**Square-root law and dose–flux identity for concentration-dependent diffusion**

A doped oxide covers silicon that contains no arsenic at time t = 0. The silicon fills x ≥ 0, and the interface stays at x = 0. For t > 0 the oxide holds the arsenic concentration on the silicon side of the interface at the constant value Cs. The flux J is positive into the silicon, and the diffusion coefficient D depends on position and time through the local concentration C alone:

J = −D(C) ∂C/∂x,  ∂C/∂t = −∂J/∂x,
C(0,t) = Cs,  C(x,0) = 0.

The dose Q(t) is the number of arsenic atoms per unit area in the silicon, Q = ∫₀^∞ C dx. The depth X(C*,t) of a level C*, with 0 < C* < Cs, is the largest x at which C ≥ C*.

**1. The general statement**

Let D(C) be such that this problem has one solution, with C and J continuous for t > 0, a finite dose, and both C and J tending to zero at large depth. Then

X(C*,t) ∝ √t,  Q(t) ∝ √t,  Q(t) = 2t J(0,t).

The proof uses a change of scale. For any positive number λ, define C₁(x,t) = C(λx, λ²t). The time derivative gains a factor λ². The two space derivatives together gain the same factor, and D depends on the value of C alone. Hence C₁ obeys the same diffusion equation. It also has the same surface value Cs and the same initial value zero. Since the solution is unique, C₁ = C. The choice λ = √(t₀/t), with t₀ a fixed time, gives

C(x,t) = C(x√(t₀/t), t₀).

The profile at time t is therefore the profile at t₀ stretched in depth by the factor √(t/t₀). Every level moves with this factor, so X(C*,t) = X(C*,t₀)√(t/t₀). Integration over depth gives Q(t) = Q(t₀)√(t/t₀), and differentiation gives dQ/dt = Q/(2t).

Conservation of arsenic supplies the second expression for this rate. No flux leaves at large depth, so dQ/dt = J(0,t). Equating the two rates yields Q = 2t J(0,t). The surface flux at time t is thus half the mean flux Q/t since the start.

**2. A model with one degree of freedom**

The smallest model has a profile with one shape and one unknown length L(t):

C(x,t) = Cs(1 − x/L) for 0 ≤ x ≤ L,
C(x,t) = 0 for x > L.

With c = C/Cs, the assumed diffusion law is

D(C) = Ds(2c − c²),  0 ≤ c ≤ 1.

Here Ds is the diffusion coefficient at the surface concentration. The Cs in this law is the same fixed value that the oxide maintains. The derivative dD/dc = 2Ds(1 − c) is positive for c < 1, so D rises from zero at c = 0 to Ds at c = 1. This law defines a model donor; the results below are those of the model.

Inside the doped layer c = 1 − x/L, and therefore 2c − c² = 1 − x²/L². The concentration gradient is −Cs/L, so

J(x,t) = (Ds Cs/L)(1 − x²/L²).

The two sides of the conservation law are

∂C/∂t = Cs x (dL/dt)/L²,
−∂J/∂x = 2Ds Cs x/L³.

Both are proportional to x. The partial differential equation is therefore satisfied at every depth inside the layer if the single length obeys

L dL/dt = 2Ds.

At x = L both C and J vanish, and they are zero beyond it. Concentration and flux are thus continuous at the front, and no arsenic is created or lost there. The silicon is free of arsenic at the start, so L(0) = 0. Integration gives the closed solution

L(t) = 2√(Ds t).

The three quantities in the general statement follow directly:

X(C*,t) = 2(1 − C*/Cs)√(Ds t),
Q(t) = Cs L/2 = Cs√(Ds t),
J(0,t) = Ds Cs/L = (Cs/2)√(Ds/t).

Multiplying the last line by 2t reproduces Q(t). The calculation used neither the scaling argument nor the general identity, so it confirms both for this D(C).

**3. Numbers**

Take an assumed surface concentration Cs = 10²⁰ cm⁻³ and an assumed surface diffusion coefficient Ds = 10⁻¹⁴ cm²/s. The level to be followed is C* = 10¹⁹ cm⁻³. The closed formulas give the following values.

| t (s) | L (nm) | X(C*,t) (nm) | Q (cm⁻²) | J(0,t) (cm⁻² s⁻¹) | 2t J(0,t) (cm⁻²) |
|---|---|---|---|---|---|
| 900 | 60 | 54 | 3.00 × 10¹⁴ | 1.67 × 10¹¹ | 3.00 × 10¹⁴ |
| 3600 | 120 | 108 | 6.00 × 10¹⁴ | 8.33 × 10¹⁰ | 6.00 × 10¹⁴ |
| 14400 | 240 | 216 | 1.20 × 10¹⁵ | 4.17 × 10¹⁰ | 1.20 × 10¹⁵ |

From each row to the next the time grows by a factor of 4. Both depths and the dose double, while the surface flux halves. The fourth and last columns agree in every row.

The general law also fixes the time for a required dose without use of D(C), once one dose is known under the same conditions. For a required dose Q* = 10¹⁵ cm⁻², the row at 3600 s gives

t* = t₂(Q*/Q₂)² = 10000 s.

The closed model gives t* = (Q*/Cs)²/Ds, which is the same time. The front is then at L = 2Q*/Cs = 200 nm.

**4. Comparison with the general statement**

The general statement fixes the power of t and the ratio Q/[t J(0,t)]. The diffusion law fixes the remaining coefficients. A second diffusion law separates the two roles. Let D = Ds at every concentration, with the same Cs. The solution is then

C = Cs erfc[x/(2√(Ds t))],

where erfc is the complementary error function. Its integral over depth and its slope at the surface give

Q = 2Cs√(Ds t/π),
J(0,t) = Cs√[Ds/(πt)].

The coefficients of the two laws, for the same ratio C*/Cs as above, are:

| quantity | D = Ds(2c − c²) | D = Ds |
|---|---|---|
| X(C*,t)/√(Ds t) | 1.80 | 2.33 |
| Q/[Cs√(Ds t)] | 1 | 1.13 |
| J(0,t)√t/(Cs√Ds) | 1/2 | 0.564 |
| Q/[t J(0,t)] | 2 | 2 |

The first three rows depend on D(C). The last row does not, as the general proof requires.

The comparison can also be run backwards, from profile to diffusion law. Write C as a function of η = x/√t. The diffusion equation becomes

d(D dC/dη)/dη = −(η/2) dC/dη.

Let C fall strictly with η wherever it is positive. Integration from a given η to large depth, where the flux vanishes, then gives

D(C) = −(1/2)(dη/dC) ∫₀^C η(C′) dC′.

For the model, η(C) = 2√Ds (1 − C/Cs). The slope is dη/dC = −2√Ds/Cs, and the integral is 2√Ds [C − C²/(2Cs)]. Their product, multiplied by −1/2, is Ds(2c − c²). The straight profile thus returns the diffusion law from which it was calculated.

**5. The role of the initial condition**

The same model shows what the arsenic-free start contributes. Suppose instead that the silicon already contains a straight profile with surface value Cs and depth L₀ at t = 0. The equation L dL/dt = 2Ds is unchanged, but its solution is now

L(t) = √(L₀² + 4Ds t).

The depth L is no longer proportional to √t. The dose is still Q = Cs L/2, and the surface flux is still J(0,t) = Ds Cs/L. Their combination becomes

Q − 2t J(0,t) = Cs L₀²/(2L).

The right-hand side vanishes for L₀ = 0 and is positive for L₀ > 0. Subtracting the initial dose Q₀ = Cs L₀/2 does not restore the identity, because

2t J(0,t) = (Q − Q₀)(1 + L₀/L).

For an assumed initial depth L₀ = 60 nm and t = 3600 s, the front lies at 134 nm. The total dose is 6.71 × 10¹⁴ cm⁻², and the added dose is 3.71 × 10¹⁴ cm⁻². The product 2t J(0,t) is 5.37 × 10¹⁴ cm⁻², which lies between them.

Arsenic per unit area is plotted against time as the total dose Q, the product 2t J(0,t) and the added dose Q − Q₀, with L₀ = 60 nm, Cs = 10²⁰ cm⁻³ and Ds = 10⁻¹⁴ cm²/s held fixed. The product starts from zero together with the added dose and then draws closer to the total dose, while the added dose stays below the total by the constant Q₀.

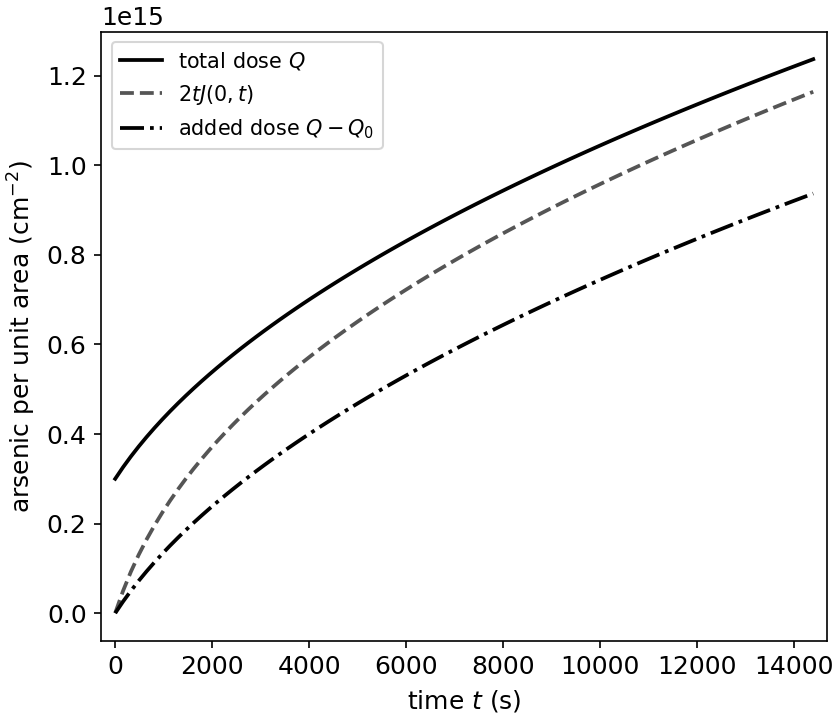

The initial layer introduces the length L₀ into the problem. A change of scale turns L₀ into L₀/λ, so the stretched solution no longer satisfies the original initial condition. With L₀ = 0 this obstacle is absent, and the model returns to L = 2√(Ds t) and Q = 2t J(0,t).